DIFFERENTIAL CHAPMAN–KOLMOGOROV EQUATION

Statement

Let X(t) be a time-homogeneous Markov process on the real line, without boundaries. P(x,τ|z) is the probability density of finding it at x a time τ after it was at z, and p(x,t) is its density at time t. Integrals without limits run over the whole line. The arguments of W are ordered as W(arrival|departure).

The short-time propagator is described by three limits. For every fixed ε with 0 < ε < ε₀, as τ → 0,

(1) (1/τ) ∫_{|x−z|≥ε} g(x) P(x,τ|z) dx → ∫_{|x−z|≥ε} g(x) W(x|z) dx for every bounded continuous g,

(2) (1/τ) ∫_{|x−z|<ε} (x−z) P(x,τ|z) dx → A_ε(z),

(3) (1/τ) ∫_{|x−z|<ε} (x−z)² P(x,τ|z) dx → B_ε(z).

Limit (1) is uniform in z; limits (2) and (3) are uniform on bounded intervals of z. As ε → 0, A_ε → A and B_ε → B, again uniformly on bounded intervals, where A and B are bounded. The jump rate W is non-negative and has no weight at x = z. Its total λ(z) = ∫ W(x|z) dx is at most a constant Λ.

Then, for a density p with the smoothness stated under each derivation,

(4) ∂p(x,t)/∂t = −∂[A(x)p(x,t)]/∂x + ½ ∂²[B(x)p(x,t)]/∂x² + ∫ [W(x|z)p(z,t) − W(z|x)p(x,t)] dz.

A is the drift, a length per time. B is the diffusion coefficient in the convention that B τ is the leading local mean square displacement, so B is a length squared per time. W is a rate per unit length of arrival position.

Two statements accompany (4).

Higher local moments. For n ≥ 3, the moment (1/τ) ∫_{|x−z|<ε} (x−z)ⁿ P dx vanishes when first τ → 0 and then ε → 0. Indeed |x−z|ⁿ ≤ εⁿ⁻² (x−z)² inside the window, so the magnitude of the moment is bounded in the first limit by εⁿ⁻² B_ε(z), which tends to zero with ε.

Continuity of paths. Let the paths be right-continuous with left limits, and let p(x,t) be a density continuous in t on 0 ≤ t ≤ T. The paths are continuous on this interval with probability one if and only if

(5) ∫₀ᵀ dt ∫ p(z,t) λ(z) dz = 0.

Thus W = 0 everywhere suffices. Conversely, continuity forces W(x|z) to vanish for the departure points z that carry probability, and it places no condition on states that are never occupied.

First derivation: averages of a test function

Smoothness used here: ∂p/∂t is continuous in x and t, Ap has a continuous first derivative in x, and Bp has a continuous second derivative in x.

Let f be a smooth function that vanishes outside a bounded interval. The Markov property gives p(x,t+τ) = ∫ P(x,τ|z)p(z,t) dz. Since ∫ P(x,τ|z) dx = 1,

∫ f(x)p(x,t+τ) dx − ∫ f(z)p(z,t) dz = ∫ dz p(z,t) ∫ dx [f(x) − f(z)] P(x,τ|z).

Divide by τ and split the inner integral at |x−z| = ε.

Near part. Taylor's theorem gives

f(x) − f(z) = (x−z)f′(z) + ½(x−z)²f″(z) + ρ, with |ρ| ≤ (M/6)|x−z|³ ≤ (Mε/6)(x−z)²,

where M is the maximum of |f‴|. The near part vanishes unless z lies within ε of the interval that carries f, so the uniform limits (2) and (3) apply. As τ → 0 the first two terms give

∫ p(z,t) [A_ε(z)f′(z) + ½B_ε(z)f″(z)] dz.

The remainder is at most Mε/6 times the integral of pB_ε over a bounded interval. As ε → 0 it vanishes, while A_ε and B_ε become A and B.

Far part. Apply (1) once with g = f and once with g = 1, the latter multiplied by the bounded number f(z). The far part becomes

∫ dz p(z,t) ∫_{|x−z|≥ε} [f(x) − f(z)] W(x|z) dx.

The restriction on x can be dropped as ε → 0: the omitted integrand is bounded by 2 max|f| times W, the total rate is at most Λ, and W has no weight at x = z. Dominated convergence then removes the omitted part.

The left side never depended on ε. The sum of both parts is therefore

(6) d/dt ∫ f(x)p(x,t) dx = ∫ dz p(z,t) { A(z)f′(z) + ½B(z)f″(z) + ∫ [f(x) − f(z)] W(x|z) dx }.

Now move the derivatives from f to p. Because f vanishes at large |z|, one integration by parts gives

∫ pA f′ dz = −∫ f ∂(Ap)/∂z dz,

and two give

½ ∫ pB f″ dz = ½ ∫ f ∂²(Bp)/∂z² dz.

In the jump term, keep the names x and z in the part with f(x) and exchange them in the part with f(z):

∫∫ p(z,t)[f(x) − f(z)]W(x|z) dx dz = ∫ dx f(x) ∫ dz [W(x|z)p(z,t) − W(z|x)p(x,t)].

Every term now has the form ∫ f(x)(…) dx. Since f is arbitrary, the factors of f agree for almost every x, and at every x if the jump term is continuous. This is (4).

Second derivation: counting crossings of a point

This route uses no test function. It finds the probability current through a fixed point x from the steps that cross it.

Smoothness used here: p, ∂p/∂t and W are continuous functions, and (1) also holds when g is a step function. Write r for the displacement in time τ and q(r,z) = p(z,t)P(z+r,τ|z) for the joint density of displacement and starting point. Let q be twice differentiable in z, with two properties:

(a) (1/τ) ∂/∂x ∫_{|r|<ε} r² q(r,x) dr → ∂(B_ε p)/∂x as τ → 0, and this tends to ∂(Bp)/∂x as ε → 0;

(b) (1/τ) ∫_{|r|<ε} r² m(r) dr ≤ K for small τ, where m(r) is the maximum of |∂²q(r,z)/∂z²| over |z−x| ≤ ε, and K does not depend on ε.

Let Q(x,t) be the probability of lying to the right of x. Its change in time τ is the probability of crossing from left to right minus that of crossing from right to left.

Short steps. A displacement r > 0 crosses x if the start lies between x−r and x. A displacement r < 0 crosses in the other direction if the start lies between x and x−r. One oriented integral gives both with their signs:

C = ∫_{|r|<ε} dr ∫_{x−r}^{x} q(r,z) dz.

Expansion of the inner integral about z = x gives

∫_{x−r}^{x} q(r,z) dz = r q(r,x) − ½r² ∂q(r,x)/∂x + σ, with |σ| ≤ |r|³m(r)/6.

After division by τ, the first term tends to A_ε p by (2), and the second to −½ ∂(B_ε p)/∂x by (a). By (b) the remainder is at most εK/6. With ε → 0, short steps contribute the current

Ap − ½ ∂(Bp)/∂x.

Long steps. By (1) with step functions, followed by ε → 0 as before, they contribute

J_W(x,t) = ∫_{z<x} dz ∫_{y>x} dy W(y|z)p(z,t) − ∫_{z>x} dz ∫_{y<x} dy W(y|z)p(z,t).

Hence ∂Q/∂t = J, with

(7) J = Ap − ½ ∂(Bp)/∂x + J_W.

For two points x and x′ > x, the difference Q(x,t) − Q(x′,t) is the probability between them. Its time derivative is J(x,t) − J(x′,t). Division by x′ − x and the limit x′ → x give ∂p/∂t = −∂J/∂x, where J is taken to be differentiable.

It remains to differentiate J_W. Let the integrals converge uniformly for x in bounded intervals, so that the limits of integration may be differentiated. The first double integral has the derivative

p(x,t) ∫_{y>x} W(y|x) dy − ∫_{z<x} W(x|z)p(z,t) dz,

and the second has the derivative

−p(x,t) ∫_{y<x} W(y|x) dy + ∫_{z>x} W(x|z)p(z,t) dz.

Their difference is

∂J_W/∂x = p(x,t) ∫ W(y|x) dy − ∫ W(x|z)p(z,t) dz.

With the minus sign of −∂J/∂x, this is the gain minus the loss in (4). The other two terms of (7) give the drift and diffusion terms, which completes the second derivation.

What each route assumes

Both routes assume a propagator that depends on the present position and the elapsed time, the limits (1) to (3), a bounded total jump rate, and a line without boundaries.

The first route needs smoothness of the products Ap and Bp, and none of P as a function of its starting point. Up to (6) it needs no density at all: p(z,t)dz may be any probability distribution, and W may contain delta functions. For such distributions (6) is the form of the result, with a right-hand time derivative.

The second route needs more: continuous W, smooth dependence of the propagator on its starting point, properties (a) and (b), and the stated differentiability of J. In return it supplies the current (7) at each point.

Proof of the continuity criterion

Divide the interval from 0 to T into m equal steps of length τ = T/m. Let N be the number of steps with displacement at least ε, and let λ_ε(z) be the part of λ(z) due to |x−z| ≥ ε. Since p is continuous in t and keeps total probability one, Scheffé's theorem makes it continuous in the mean over x. With (1) for g = 1, the expected count then tends to

⟨N⟩ → ∫₀ᵀ dt ∫ p(z,t)λ_ε(z) dz as m → ∞.

Suppose (5) holds. Then ⟨N⟩ → 0. If a path has a discontinuity larger than ε, the step containing it has a displacement larger than ε once the division is fine enough. By Fatou's lemma such paths have probability zero. Taking ε = 1/k for all large integers k excludes every discontinuity.

Suppose instead that the paths are continuous. On a closed interval they are uniformly continuous, so N → 0 with probability one. For small τ, a step of size ε or more has probability at most (Λ+1)τ from any start. The Markov property then gives ⟨N(N−1)⟩ ≤ (Λ+1)²T². This bound on the second moment lets the mean follow the limit, so ⟨N⟩ → 0. Thus the integral with λ_ε vanishes for every small ε, and ε → 0 gives (5).

Application: an adatom with nearest-neighbour and long jumps

Consider a model adatom in a straight channel on the surface of a contact metal. Its sites are x = na, with an assumed spacing a = 0.3 nm. In each direction it jumps to the nearest site at an assumed rate Γ₁ = 10 s⁻¹ and over two spacings at an assumed rate Γ₂ = 1 s⁻¹. The jumps are instantaneous and independent. Hence

W(x|z) = Γ₁[δ(x−z−a) + δ(x−z+a)] + Γ₂[δ(x−z−2a) + δ(x−z+2a)].

Choose ε < a. The window |x−z| < ε then contains no site except the starting one, so A = B = 0. In (6), take f equal to 1 at site n and 0 at the others. The site probabilities obey

dPₙ/dt = Γ₁(Pₙ₊₁ + Pₙ₋₁ − 2Pₙ) + Γ₂(Pₙ₊₂ + Pₙ₋₂ − 2Pₙ).

The right side is continuous in t, so the right-hand derivative is the ordinary one.

Let the adatom start at n = 0. Multiplication by exp(ikn) and summation give, for G(k,t) = Σₙ Pₙ exp(ikn),

G(k,t) = exp{−2t[Γ₁(1−cos k) + Γ₂(1−cos 2k)]}.

The expansion ln G = −κ₂k²/2 + κ₄k⁴/24 − … yields

κ₂ = 2(Γ₁ + 4Γ₂)t and κ₄ = 2(Γ₁ + 16Γ₂)t.

With D defined by ⟨x²⟩ = 2Dt, the diffusivity is D = (Γ₁ + 4Γ₂)a² = 1.26 nm² s⁻¹, although B = 0. The mean square displacement comes entirely from W. Long jumps are 9.09 % of all jumps and supply 28.6 % of D.

After t = 0.1 s the model gives:

Root mean square displacement: 0.502 nm
Probability of no jump, exp[−2(Γ₁+Γ₂)t]: 0.111
Probability of being at the starting site, (1/π)∫₀^π G(k,t) dk: 0.271
Excess kurtosis, κ₄/κ₂²: 0.663

A process with W = 0, A = 0 and constant B = 2D has the same mean square displacement. Its density from a point start is Gaussian, its excess kurtosis is zero, and its paths are continuous. The value of D therefore does not determine how the motion divides between B and W.

The jump process and the Gaussian process with the same D are compared here through the probability of a displacement of at least a, divided by the elapsed time τ, with a = 0.3 nm, Γ₁ = 10 s⁻¹ and Γ₂ = 1 s⁻¹ held fixed. As τ decreases, the ratio for jumps rises to the total rate λ = 2(Γ₁+Γ₂) = 22 s⁻¹, whereas the ratio for diffusion passes through a maximum and then falls to zero. This is limit (1) at work: it detects W and is blind to B.

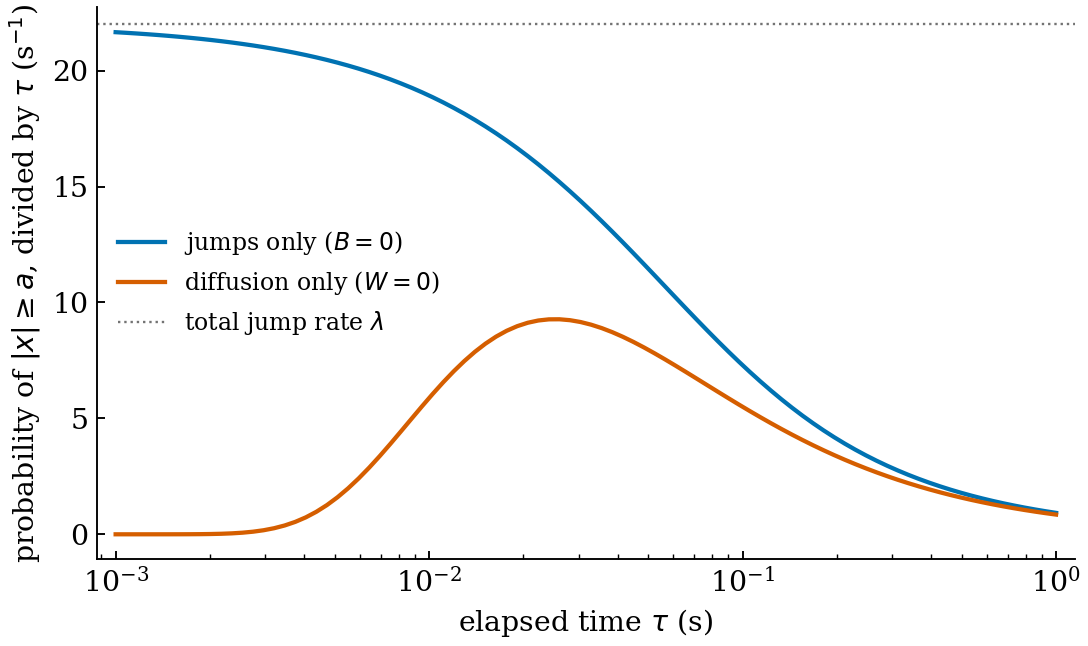

Check with all three terms present

Let A, B > 0 and λ be constants, and let each jump have a Gaussian length distribution w of mean zero and variance s², so that W(x|z) = λw(x−z). Let gₙ(x,t) be the Gaussian density with mean At and variance Bt + ns². For a start at x = 0,

p(x,t) = Σₙ πₙ(t)gₙ(x,t), with πₙ(t) = exp(−λt)(λt)ⁿ/n! and n = 0, 1, 2, …

Each Gaussian obeys ∂gₙ/∂t = −A ∂gₙ/∂x + ½B ∂²gₙ/∂x². The weights obey dπₙ/dt = λ(πₙ₋₁ − πₙ), with π₋₁ = 0. A further jump turns gₙ₋₁ into gₙ, that is, ∫ w(x−z)gₙ₋₁(z,t) dz = gₙ(x,t). Adding the contributions gives

∂p/∂t = −A ∂p/∂x + ½B ∂²p/∂x² + λ∫ w(x−z)p(z,t) dz − λp,

which is (4) for this process.